Dear colleague,

An electron coupled to a quantum ion obeys a Schrödinger equation of its own, whose potential you can reconstruct from the electron's density and current. I derive that equation, find when its potential reduces to the Ehrenfest average, and evaluate the force it exerts during electron transfer in the Shin–Metiu model.

## Premises

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. One electron with coordinate $r$ and one ion with coordinate $R$ and mass $M$ move on a line. Their normalised wavefunction $\Psi(r,R,t)$ obeys

$$i\,\partial_t\Psi=H\Psi,\qquad H=-\tfrac12\partial_r^2+T_n+W(r,R),\qquad T_n=-\frac{1}{2M}\partial_R^2. \tag{1}$$

The real, smooth function $W$ contains all the potential energy. A prime means $\partial_r$ and a dot means $\partial_t$. Brackets mean integration over the ion coordinate alone, $\langle f|h\rangle=\int f^*h\,dR$, so they remain functions of $r$ and $t$. The electron's density and current are

$$\rho=\langle\Psi|\Psi\rangle,\qquad j=\operatorname{Im}\langle\Psi|\Psi'\rangle .$$

I make three assumptions. First, $\Psi$ is smooth and decays fast enough in $R$ that derivatives may be taken under the integral and integration by parts leaves no boundary terms. Second, $\rho>0$ for all $r$ at the times considered. Third, the electron's mean kinetic energy $\tfrac12\int\langle\Psi'|\Psi'\rangle\,dr$ is finite.

## Step 1: the reverse factorisation

Choose any smooth real function $S(r,t)$ and define

$$\Phi=a\,e^{iS},\qquad a=\sqrt{\rho},\qquad \chi_r(R,t)=\frac{\Psi(r,R,t)}{\Phi(r,t)}.$$

The division is allowed because $\rho>0$. By construction,

$$\Psi=\Phi(r,t)\,\chi_r(R,t),\qquad \langle\chi_r|\chi_r\rangle=1. \tag{2}$$

Thus $|\Phi|^2$ is the probability density of the electron, and $|\chi_r|^2$ is the probability density of the ion given that the electron is at $r$. The factorisation is called reverse because the conditional factor belongs to the heavy particle. I write $\langle X\rangle_r=\langle\chi_r|X\chi_r\rangle$ for a conditional average.

Differentiating the normalisation in (2) shows that $\langle\chi_r|\chi_r'\rangle$ and $\langle\chi_r|\dot\chi_r\rangle$ are purely imaginary. The vector potential

$$A(r,t)=\langle\chi_r|-i\chi_r'\rangle$$

is therefore real. Inserting $\Psi'=\Phi'\chi_r+\Phi\chi_r'$ in the definition of the current gives

$$j=\rho\,(S'+A). \tag{3}$$

Since $\Psi$ fixes $j$ and $\rho$, a change in the choice of $S'$ is compensated by the opposite change in $A$. This is the gauge freedom of the factorisation.

## Step 2: the electronic Schrödinger equation

Introduce the operators $P=-i\partial_r+A$ and $D=-i\partial_r-A$. In the product rule the two terms containing $A$ cancel, so that

$$-i\partial_r(\Phi\chi_r)=(P\Phi)\chi_r+\Phi\,D\chi_r .$$

Applying the same rule once more gives

$$-\partial_r^2(\Phi\chi_r)=(P^2\Phi)\chi_r+2(P\Phi)(D\chi_r)+\Phi\,D^2\chi_r .$$

Equation (1) then becomes

$$i\dot\Phi\,\chi_r+i\Phi\,\dot\chi_r=\left(\tfrac12P^2\Phi\right)\chi_r+\Phi\,(T_n+W+U)\chi_r, \tag{4}$$

where the electron–ion coupling operator is

$$U=\tfrac12D^2+\frac{P\Phi}{\Phi}\,D .$$

Multiply (4) by $\chi_r^*$ and integrate over $R$. The functions $\Phi$ and $P^2\Phi$ do not depend on $R$, and $\chi_r$ is normalised, so

$$i\dot\Phi=\left[\tfrac12(-i\partial_r+A)^2+\epsilon_e\right]\Phi, \tag{5}$$

$$\boxed{\;\epsilon_e(r,t)=\langle\chi_r|\,T_n+W+U-i\partial_t\,|\chi_r\rangle\;} \tag{6}$$

Subtracting $\chi_r$ times (5) from (4) and dividing by $\Phi$ gives the companion equation for the ion,

$$i\dot\chi_r=(T_n+W+U-\epsilon_e)\chi_r . \tag{7}$$

Conversely, $\chi_r$ times (5) plus $\Phi$ times (7) restores (4), so the pair is equivalent to (1) and involves no approximation.

To evaluate $\langle U\rangle_r$, note that $\langle\chi_r|D\chi_r\rangle=A-A=0$, which removes the second term of $U$. Applying $-i\partial_r$ to this vanishing bracket gives $\langle\chi_r|D^2\chi_r\rangle-\langle D\chi_r|D\chi_r\rangle=0$. Hence

$$g\equiv\langle U\rangle_r=\tfrac12\langle D\chi_r|D\chi_r\rangle=\tfrac12\left(\langle\chi_r'|\chi_r'\rangle-A^2\right)\ge0. \tag{8}$$

I call $g$ the geometric term; it measures how fast the ionic state changes with the electron's position, apart from a change of phase. The potential $\epsilon_e$ is real, because $T_n+W$ is Hermitian in $R$, $g$ is real, and $\langle\chi_r|\dot\chi_r\rangle$ is imaginary.

## Step 3: the potential from density and current

On a line the vector potential can be removed. Choose

$$S(r,t)=\int_0^r\frac{j(x,t)}{\rho(x,t)}\,dx+S_0(t), \tag{9}$$

with an arbitrary real $S_0(t)$. Equation (3) then gives $A=0$, and I keep this gauge from here on. Equation (5) reads $i\dot\Phi=-\tfrac12\Phi''+\epsilon_e\Phi$, and the derivatives of $\Phi=ae^{iS}$ are

$$i\dot\Phi=(i\dot a-a\dot S)\,e^{iS},\qquad \Phi''=\left[a''-a(S')^2+i(2a'S'+aS'')\right]e^{iS}.$$

The imaginary part of the equation is $\dot a=-a'S'-\tfrac12aS''$, which after multiplication by $2a$ is the continuity equation $\dot\rho+j'=0$. The real part is $-a\dot S=-\tfrac12a''+\tfrac12a(S')^2+\epsilon_e a$. Dividing it by $a$ gives

$$\boxed{\;\epsilon_e=\frac{a''}{2a}-\frac{(S')^2}{2}-\dot S\;} \tag{10}$$

This is the whole of (6), with the ionic kinetic energy, the geometric term and the time derivative included. The free function $S_0$ shifts $\epsilon_e$ by $-\dot S_0$, which exerts no force.

Suppose that you record $\rho(r,t)$ and that the current vanishes as $r\to-\infty$. Continuity gives you $j=-\int_{-\infty}^r\dot\rho\,dx$, equation (9) gives $S$, and (10) gives $\epsilon_e$ up to a function of time, without any observation of the ion. In the terms of time-dependent density functional theory, $\epsilon_e$ is therefore the Kohn–Sham potential of this problem: the local potential in which a lone electron reproduces the density of the coupled system.

## Step 4: the force on the electron

I now compute $\dot j$ twice, once from $\Psi$ and once from $\Phi$. Differentiating the definition of $j$ and using (1) gives

$$\dot j=\operatorname{Re}\langle H\Psi|\Psi'\rangle-\operatorname{Re}\langle\Psi|(H\Psi)'\rangle . \tag{11}$$

The contributions of $T_n$ cancel, because $T_n$ is Hermitian in $R$ and commutes with $\partial_r$. The contributions of $W$ leave $-\langle\Psi|W'\Psi\rangle=-\rho\langle W'\rangle_r$. The electron's kinetic energy contributes $\tfrac12\operatorname{Re}\left(\langle\Psi|\Psi'''\rangle-\langle\Psi'|\Psi''\rangle\right)$.

Define $K=\langle\Psi'|\Psi'\rangle$. Then

$$K'=2\operatorname{Re}\langle\Psi'|\Psi''\rangle,\qquad \rho'''=2\operatorname{Re}\langle\Psi|\Psi'''\rangle+6\operatorname{Re}\langle\Psi'|\Psi''\rangle ,$$

so the kinetic contribution equals $\tfrac14\rho'''-K'$, and

$$\dot j=\tfrac14\rho'''-K'-\rho\,\langle W'\rangle_r . \tag{12}$$

The function $\Phi$ has the same density and current as $\Psi$ and moves in the real potential $\epsilon_e$. The same algebra, without the integral over $R$, gives

$$\dot j=\tfrac14\rho'''-\left(|\Phi'|^2\right)'-\rho\,\epsilon_e' . \tag{13}$$

With $A=0$ we have $\langle\chi_r|\chi_r'\rangle=0$, so the cross terms in $K$ vanish and $K=|\Phi'|^2+2\rho g$. Equating (12) and (13) yields the force $F=-\epsilon_e'$:

$$F=F_c+F_g,\qquad F_c=-\langle W'\rangle_r,\qquad F_g=-\frac{(2\rho g)'}{\rho}. \tag{14}$$

The conditional force $F_c$ is the bare force averaged over the positions the ion takes when the electron is at $r$. The geometric force $F_g$ arises from the change of the ionic state with $r$.

## Step 5: when the Ehrenfest average results

I define the Ehrenfest potential as the average of $W$ over the full ionic density of the same state,

$$V_E(r,t)=\int n(R,t)\,W(r,R)\,dR,\qquad n=\int\rho\,|\chi_r|^2\,dr .$$

With $F_E=-V_E'$, equation (14) gives

$$F-F_E=-\int\left(|\chi_r|^2-n\right)W'\,dR+F_g . \tag{15}$$

If $\chi_r$ is independent of $r$ at some instant, $\Psi$ is a product of an electronic and an ionic function. Then $n=|\chi_r|^2$ and $g=0$, both terms on the right of (15) vanish, and $\epsilon_e$ equals $V_E$ up to an additive constant.

Conversely, suppose that $F_g$ vanishes for all $r$, so that $\rho g$ is constant in $r$. Since $0\le2\rho g\le K$ and $\int K\,dr$ is finite, that constant is zero. Equation (8) with $A=0$ then forces $\chi_r'=0$.

**Both corrections to the Ehrenfest force therefore vanish for all $r$ if and only if $\chi_r$ is independent of $r$.** For any other state, $F$ and $F_E$ agree at just those points where the two terms of (15) add to zero.

Equation (7) tells you whether a product state persists. Let $\chi_r=\chi$ be independent of $r$ at $t=0$, so that $U\chi_r=0$ and $\epsilon_e'=\langle W'\rangle$, the average being taken in $\chi$. Differentiating (7) with respect to $r$ at that instant gives $i\dot\chi_r'=(W'-\langle W'\rangle)\chi$. Hence $\chi_r'=-it\,(W'-\langle W'\rangle)\chi+O(t^2)$, and (8) becomes

$$g=\frac{t^2}{2}\left(\langle W'^2\rangle-\langle W'\rangle^2\right)+O(t^3). \tag{16}$$

The product form is thus lost at once if the force on the electron varies across the ionic wave packet.

## Illustration: electron transfer in the Shin–Metiu model

Two fixed ions of unit charge, the donor at $-L/2$ and the acceptor at $+L/2$, flank a mobile ion of unit charge. I soften every Coulomb interaction, including the repulsion between ions, so that $W$ is smooth:

$$W=v(R+\tfrac L2)+v(R-\tfrac L2)-v(r+\tfrac L2)-v(r-\tfrac L2)-v(r-R),\qquad v(x)=\frac{\operatorname{erf}(x/c)}{x}.$$

The assumed model parameters are $L$ = 20 bohr, $c$ = 4 bohr and $M$ = 2000 electron masses.

As the initial state I take a half-completed transfer, with electron and ion either both on the donor side or both on the acceptor side:

$$\Psi=\frac{u_+(r)\,G_+(R)+u_-(r)\,G_-(R)}{\sqrt{2(1+\eta\eta_e)}},$$

$$u_\pm=\frac{e^{-(r\mp d)^2/4s^2}}{(2\pi s^2)^{1/4}},\qquad G_\pm=\frac{e^{-(R\mp b)^2/4\sigma^2}}{(2\pi\sigma^2)^{1/4}}.$$

The overlap of $G_+$ with $G_-$ is $\eta=e^{-b^2/2\sigma^2}$, and that of $u_+$ with $u_-$ is $\eta_e=e^{-d^2/2s^2}$. I assume $d$ = 6, $s$ = 2, $b$ = 2 and $\sigma$ = 1, all in bohr, which gives $\eta$ = 0.135 and $\eta_e$ = 0.0111. All numbers below belong to this model at this instant.

The state is real, so $j=0$ and we may take $S=0$ initially. With $y=rd/s^2$ the ratio $u_+/u_-$ equals $e^y$, and

$$\rho\propto e^{-r^2/2s^2}(\cosh y+\eta),\qquad \chi_r=\frac{w}{\sqrt{\langle w|w\rangle}},\qquad w=e^{y/2}G_++e^{-y/2}G_- .$$

Integrating $\Psi^2$ over $r$ gives the ionic density needed for $F_E$,

$$n=\frac{G_+^2+G_-^2+2\eta_e\,G_+G_-}{2(1+\eta\eta_e)} .$$

Writing $w_y=\partial w/\partial y$, we have $\langle w|w\rangle=2(\cosh y+\eta)$, $\langle w|w_y\rangle=\sinh y$ and $\langle w_y|w_y\rangle=\tfrac12(\cosh y-\eta)$. Equation (8) then gives

$$g=\frac{d^2}{2s^4}\left[\frac{\langle w_y|w_y\rangle}{\langle w|w\rangle}-\frac{\langle w|w_y\rangle^2}{\langle w|w\rangle^2}\right]=\frac{d^2\,(1-\eta^2)}{8s^4(\cosh y+\eta)^2}.$$

Inserting the logarithmic derivatives of $g$ and $\rho$ in $F_g=-2g\,(g'/g+\rho'/\rho)$ yields

$$F_g=\frac{2g}{s^2}\left[r+\frac{d\,\sinh y}{\cosh y+\eta}\right].$$

This force has the sign of $r$, so it acts as a barrier between donor and acceptor. The geometric term peaks at the midpoint, where it is 5.83 eV. The contribution of $F_g$ to the potential difference $\epsilon_e(0)-\epsilon_e(d)$ is $\int_0^dF_g\,dr$ = 6.82 eV.

The geometric force of Step 4 is plotted here against $r$ for $b$ = 2 bohr and for two smaller separations of the ionic packets, with $d$ = 6, $s$ = 2 and $\sigma$ = 1 bohr held fixed. It pushes the electron away from the midpoint on both sides and is concentrated in the narrow region where the conditional ionic state switches from one packet to the other. It weakens as the packets merge, since $\eta\to1$ gives the product state of Step 5, for which $F_g$ vanishes.

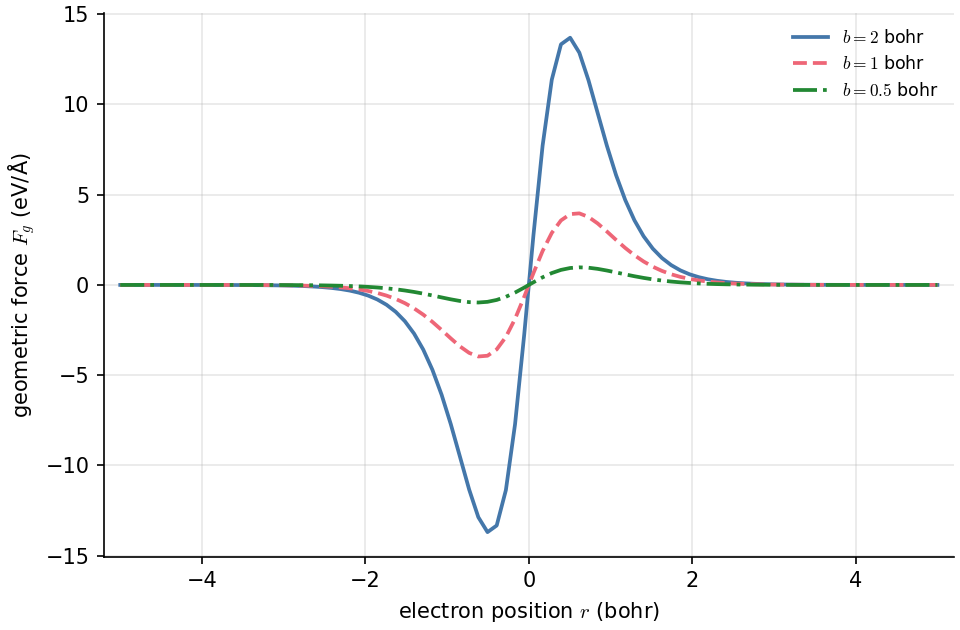

I obtain $F_c$ and $F_E$ by numerical integration over $R$. For an independent value of the total force I use (10), which for $j=0$ gives $F=-(a''/2a)'+\dot j/\rho$, with $\dot j$ computed from (11) and the full Hamiltonian. Both $W$ and $\Psi$ are unchanged under $(r,R)\to(-r,-R)$, so all the forces are odd in $r$. The table lists them on the acceptor side in eV/Å, with positive values pointing away from the midpoint.

| $r$ (bohr) | $F_E$ | $F_c$ | $F_g$ | $F_c+F_g$ | $F$ from (10) |
|---|---|---|---|---|---|
| 1 | -0.145 | 0.590 | 7.037 | 7.627 | 7.627 |
| 2 | -0.241 | 0.394 | 0.538 | 0.932 | 0.932 |
| 4 | -0.169 | -0.088 | 0.002 | -0.086 | -0.086 |
| 6 | 0.133 | -0.127 | 0 | -0.127 | -0.127 |

The last two columns agree, as Steps 3 and 4 require. At $r$ = 1 bohr, where the conditional ionic state is switching from one packet to the other, the geometric force is 12 times the conditional force.

At $r=d$ the geometric force is less than a thousandth of the conditional force in magnitude, so the departure from $F_E$ comes from the first term of (15). There the conditional mean position of the ion, $\langle R\rangle_r=b\sinh y/(\cosh y+\eta)$, is 2.00 bohr, whereas the density $n$ is shared equally between the two sides and has mean zero. At the centre of the acceptor packet the force you would reconstruct from the electron density is consequently -0.127 eV/Å, directed towards the midpoint, while the Ehrenfest average gives 0.133 eV/Å, directed away from it.